Appendix: Doping dependence of the electro-optic reflectance anisotropy

Premises and conventions

A uniformly doped n-type crystal of zinc-blende symmetry fills the half-space z > 0, where z is the depth. Its outward normal is [001], and the ambient has refractive index 1. Light of vacuum wavelength λ arrives at normal incidence, with time dependence exp(−iωt) and vacuum wave number κ = 2π/λ. The field-free crystal has the complex refractive index ñ = n + ik, with n > 0 and k > 0, and the optical dielectric constant ε = ñ². Its static relative permittivity is εₛ. SI units are used, and e is the elementary charge.

The results hold under four premises.

(1) Charge at the surface bends the bands by eφ, with φ > 0. Down to a depth W the space charge is that of fully ionised donors of density N; below W the crystal is neutral and free of field.

(2) The surface is abrupt, and the optical response is local and linear in the static field. This field is the model's sole source of anisotropy.

(3) The reflection coefficient is calculated to first order in the field-induced change of ε.

(4) The optical and dielectric constants, including the electro-optic coefficient, do not depend on N. The band bending is also held fixed unless its variation is stated.

With r₊ and r₋ the amplitude reflection coefficients for light polarised along [110] and [−110], the reflectance anisotropy is defined as

Δr/r = 2(r₊ − r₋)/(r₊ + r₋).

Problem 1. The field in the depletion layer

Find the static field profile, the width W and the surface field Fₛ in terms of N and φ.

Solution. Let F(z) be the field component along the outward normal, so that the component along z is −F. Gauss's law in the layer reads dF/dz = −eN/(εₛε₀). With F(W) = 0 it gives

F(z) = Fₛ(1 − z/W) for 0 ≤ z ≤ W, with Fₛ = eNW/(εₛε₀).   (A1)

The field points from the positive donors towards the surface. Its integral over the layer is the potential drop,

φ = FₛW/2.   (A2)

Solving (A1) and (A2) together,

W = √[2εₛε₀φ/(eN)],   Fₛ = √[2eNφ/(εₛε₀)].   (A3)

At fixed φ, higher doping strengthens the surface field as √N and thins the layer as 1/√N, while the area under F(z) stays the same.

Problem 2. The anisotropy induced by the field

Find the change of the dielectric tensor that is linear in a field along [001], and its principal axes.

Solution. On the cubic axes write δεᵢⱼ = Σₗ χᵢⱼₗFₗ, with χ symmetric in i and j. A twofold rotation about a cubic axis reverses the other two coordinates. A component of χ is unchanged by all three such rotations if its three indices are different; any other component changes sign under at least one of them and must vanish. The threefold rotation about [111] gives χ₁₂₃ = χ₂₃₁ = χ₃₁₂, and the symmetry in i and j makes the remaining three components equal to these. One coefficient is left. It is called β here, and it may be complex and depend on photon energy.

For a field along [001] the nonzero elements are δε₁₂ = δε₂₁ = βF. The eigenvectors of this tensor in the surface plane are [110] and [−110], with eigenvalues

δε₊(z) = +βF(z),   δε₋(z) = −βF(z).   (A4)

No element couples these directions to each other or to the normal. At normal incidence each of the two polarisations therefore obeys its own scalar wave equation.

Problem 3. Reflection from a weak perturbation that varies with depth

The dielectric constant is ε + δε(z), where δε vanishes below some depth. Find the first-order change of the reflection coefficient.

Solution. The optical field E(z) in the crystal satisfies

E″ + κ²[ε + δε(z)]E = 0,

where primes denote derivatives with respect to z. In the ambient E = exp(iκz) + r exp(−iκz), and E and E′ are continuous at z = 0. For δε = 0 the solution in the crystal is E₀ = t₀ exp(iκñz), with the Fresnel coefficients

r₀ = (1 − ñ)/(1 + ñ),   t₀ = 2/(1 + ñ).

Multiply the equation for E by E₀, multiply the equation for E₀ by E, and subtract:

(E₀E′ − EE₀′)′ = −κ² δε E₀E.

Below the perturbed region both fields are proportional to exp(iκñz), so the bracket vanishes there. At the surface it equals

iκ[(1 + r₀)(1 − r) − (1 + r)(1 − r₀)] = −2iκ(r − r₀).

Integration over all z > 0 then gives

r − r₀ = (iκ/2) ∫ δε E₀E dz.

To first order, E may be replaced by E₀ under the integral. The product E₀² is t₀² exp(−Qz), where

Q = −2iκñ = (4π/λ)(k − in).   (A5)

Since t₀²/r₀ = −4/(ε − 1) and −2iκ = Q/ñ, the relative change is

(r − r₀)/r₀ = [1/(ñ(ε − 1))] Q ∫ δε(z) exp(−Qz) dz.   (A6)

The real part of Q describes the attenuation of the amplitude on the way to depth z and back, and the imaginary part describes the phase gathered on that path. Because Re Q > 0, the weight Q exp(−Qz) integrates to 1 over the half-space. For a constant δε reaching to great depth, (A6) thus becomes δε/[ñ(ε − 1)], which is also the result of differentiating ln r₀ with respect to ε.

Problem 4. The signal of the depletion layer

Combine the results of Problems 1 to 3 to obtain Δr/r.

Solution. By (A4) and (A6), r₊ and r₋ shift from r₀ by equal and opposite amounts. Their mean is r₀ to first order, and their difference is twice the shift of r₊. Hence

Δr/r = C F_eff,   C = 2β/[ñ(ε − 1)],   (A7)

with the effective field

F_eff = Q ∫ F(z) exp(−Qz) dz.

Insert (A1), and put s = z/W and u = QW:

F_eff = Fₛ u ∫₀¹ (1 − s) exp(−us) ds.   (A8)

An integration by parts turns the factor multiplying Fₛ into

g(u) = 1 − ∫₀¹ exp(−us) ds = 1 − [1 − exp(−u)]/u.

The anisotropy is therefore

Δr/r = C Fₛ {1 − [1 − exp(−QW)]/(QW)}.   (A9)

By premise (4), C does not depend on N, so the whole doping dependence lies in F_eff = Fₛ g(QW). For the reflectances R± = |r±|², the relative difference is ΔR/R = 2 Re(Δr/r) to the same order.

Problem 5. The square-root law and the saturation

Find the limits of (A9) for large and small |QW|, bound the departures from them, and locate the crossover.

Solution. Since Re u > 0, |exp(−u)| < 1, and so

|g − 1| ≤ 2/|u|.

For |QW| ≫ 1, which by (A3) is the side of low doping, the light senses the surface field:

Δr/r → C Fₛ = C √[2eNφ/(εₛε₀)].   (A10)

The signal grows as the square root of the doping.

For the opposite limit, use (A2) to write Fₛu = 2Qφ. Equation (A8) becomes

F_eff = Qφ f(u),   f(u) = 2 ∫₀¹ (1 − s) exp(−us) ds = 1 − u/3 + u²/12 − …

The weight 2(1 − s) is non-negative, integrates to 1 and has the mean s = 1/3. For Re u > 0 one has |exp(−us)| ≤ 1 and |exp(−us) − 1| ≤ |u|s. It follows that

|f| ≤ 1,   |f − 1| ≤ |u|/3.

For |QW| ≪ 1, the side of high doping, F_eff tends to Qφ, and

Δr/r → CQφ = −8πiβφ/[λ(ε − 1)].   (A11)

This value is set by the band bending and contains neither N nor εₛ. Across so thin a layer the optical weight is nearly constant, and the light senses the integral of the field, which is φ. The bound |f| ≤ 1 shows further that the modulus of the signal does not exceed |CQ|φ at any doping.

Define the crossover doping N_c as that at which the two asymptotes have equal moduli. Then Fₛ = |Q|φ, or |Q|W = 2, and (A3) gives

N_c = εₛε₀φ|Q|²/(2e) = 8π²εₛε₀φ(n² + k²)/(eλ²).   (A12)

In these terms |u| = 2√(N_c/N). Both n and k enter N_c, so the optical phase takes part in setting the crossover along with the absorption. The phase of F_eff tends to 0 at low doping and to arg Q = −arctan(n/k) at high doping.

Problem 6. Sensitivity to doping and to band bending

Write F_eff = S exp(iθ), with S real and positive. Find how S responds to small changes of N and φ.

Solution. The modulus of ∫₀¹ exp(−us) ds is less than 1 for Re u > 0, so g does not vanish and its logarithm can be differentiated. From the definition of g,

u dg/du = 1 − g − exp(−u).

By (A3), Fₛ is proportional to √(Nφ) and u to √(φ/N). Therefore

σ = ∂ ln F_eff/∂ ln N = 1/2 − (u/2g) dg/du = 1 − [1 − exp(−u)]/(2g),   (A13)

∂ ln F_eff/∂ ln φ = 1/2 + (u/2g) dg/du = 1 − σ.

With p = Re σ, the real parts give

d ln S = p d ln N + (1 − p) d ln φ.   (A14)

The number p is the local exponent of the doping dependence of |Δr/r|. At low doping σ tends to 1/2, and at high doping it vanishes as u/6, in agreement with (A10) and (A11). If the modulus |Δr/r| is read as a measure of doping, (A14) shows that an unnoticed small change of φ appears as a doping change

d ln N = [(1 − p)/p] d ln φ.   (A15)

The imaginary part of σ is ∂θ/∂ ln N. Since Re(Δr/r) = |C| S cos(θ + arg C), the real part of the signal varies with doping through θ as well as through S.

Problem 7. A model of n-type GaInP near 3.3 eV

A (001) GaInP layer with N = 1.0 × 10¹⁸ cm⁻³ is monitored during epitaxy at a photon energy of 3.3 eV. Represent it by a crystal obeying premises (1) to (4), with these assumed parameters at the temperature of observation: n = 4.0, k = 2.0, εₛ = 12, φ = 0.7 V and a real β = 0.5 nm/V. All the results below belong to this model.

(a) Find the effective field and the modulus of the anisotropy, and place the layer relative to the crossover.

(b) Follow the signal over two decades of doping on either side.

(c) After the dopant flow is raised, |Δr/r| is read to be 1.5 times its former value. Find the new doping at unchanged φ, and the sensitivity of the reading to φ before and after the change.

Solution. (a) Equation (A3) gives W = 30.5 nm and Fₛ = 459 kV/cm. The largest relative perturbation of the dielectric constant, at the surface, is βFₛ/|ε| = 0.0011.

The wavelength is λ = 376 nm. By (A5) the optical weight decays over 1/Re Q = 14.9 nm, and 1/|Q| = 6.69 nm. The argument of g and its value are

u = 2.04 − 4.08i,   |u| = 4.56,

g = 0.915 − 0.222i,   |g| = 0.941.

The effective field has the modulus S = 433 kV/cm and the phase θ = −13.6°. With |ñ(ε − 1)| = 86.8, equation (A7) gives

|Δr/r| = 4.98 × 10⁻⁴.

The crossover (A12) lies at N_c = 5.19 × 10¹⁸ cm⁻³, so the layer is on the square-root side of it. The asymptote (A10) overestimates the modulus by 6.2 % and omits the phase θ. The local exponent from (A13) is p = 0.457, somewhat below 1/2. The saturation values are |Q|φ = 1050 kV/cm and |Δr/r| = 0.00121, and the layer has reached 41 % of them.

(b) Equations (A3), (A9) and (A13) give the following values.

N (cm⁻³) | W (nm) | Fₛ (kV/cm) | S (kV/cm) | θ (degrees) | p
1.0 × 10¹⁶ | 305 | 45.9 | 45.5 | -1.1 | 0.495
1.0 × 10¹⁷ | 96.4 | 145 | 141 | -3.7 | 0.487
1.0 × 10¹⁸ | 30.5 | 459 | 433 | -13.6 | 0.457
1.0 × 10¹⁹ | 9.64 | 1450 | 819 | -41.5 | 0.136
1.0 × 10²⁰ | 3.05 | 4590 | 975 | -55.9 | 0.037

In the first two rows S follows Fₛ and p is close to 1/2. In the last row S is within a tenth of its saturation value, although Fₛ has continued to grow as √N. The phase moves towards its limit of −63.4°.

The passage from the square-root law (A10) to the saturation (A11) is seen in the plot of S, which is proportional to |Δr/r|, against N at a fixed band bending of 0.7 V and a photon energy of 3.3 eV. The two asymptotes Fₛ and |Q|φ cross at N_c = 5.19 × 10¹⁸ cm⁻³, and the full result bends smoothly from one to the other, staying below both. Its slope on these logarithmic axes is the exponent p, so the flattening above N_c shows the modulus of the signal losing its sensitivity to doping.

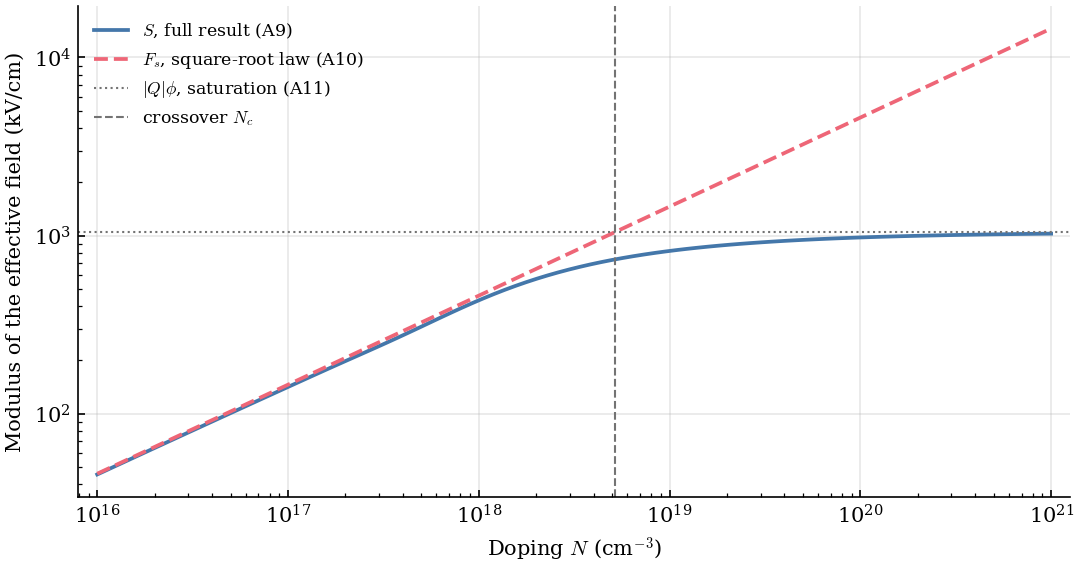

(c) The coefficient C cancels in the ratio of the two signals, so the assumed β does not enter. Let y be the ratio of the new depletion width to the old. The new doping is N/y², the new surface field is Fₛ/y, and the new argument of g is yu. The reading requires

|g(yu)|/y = 1.5 |g(u)|.

Numerical solution gives y = 0.573, and hence a doping of 3.05 × 10¹⁸ cm⁻³. The square-root law would give 2.25 × 10¹⁸ cm⁻³, which is too low by 26 %.

Between the two dopings the exponent falls from 0.457 to 0.271. By (A15), a rise of 1 % in the band bending imitates a doping increase of 1.2 % in the original layer and of 2.7 % in the more heavily doped one.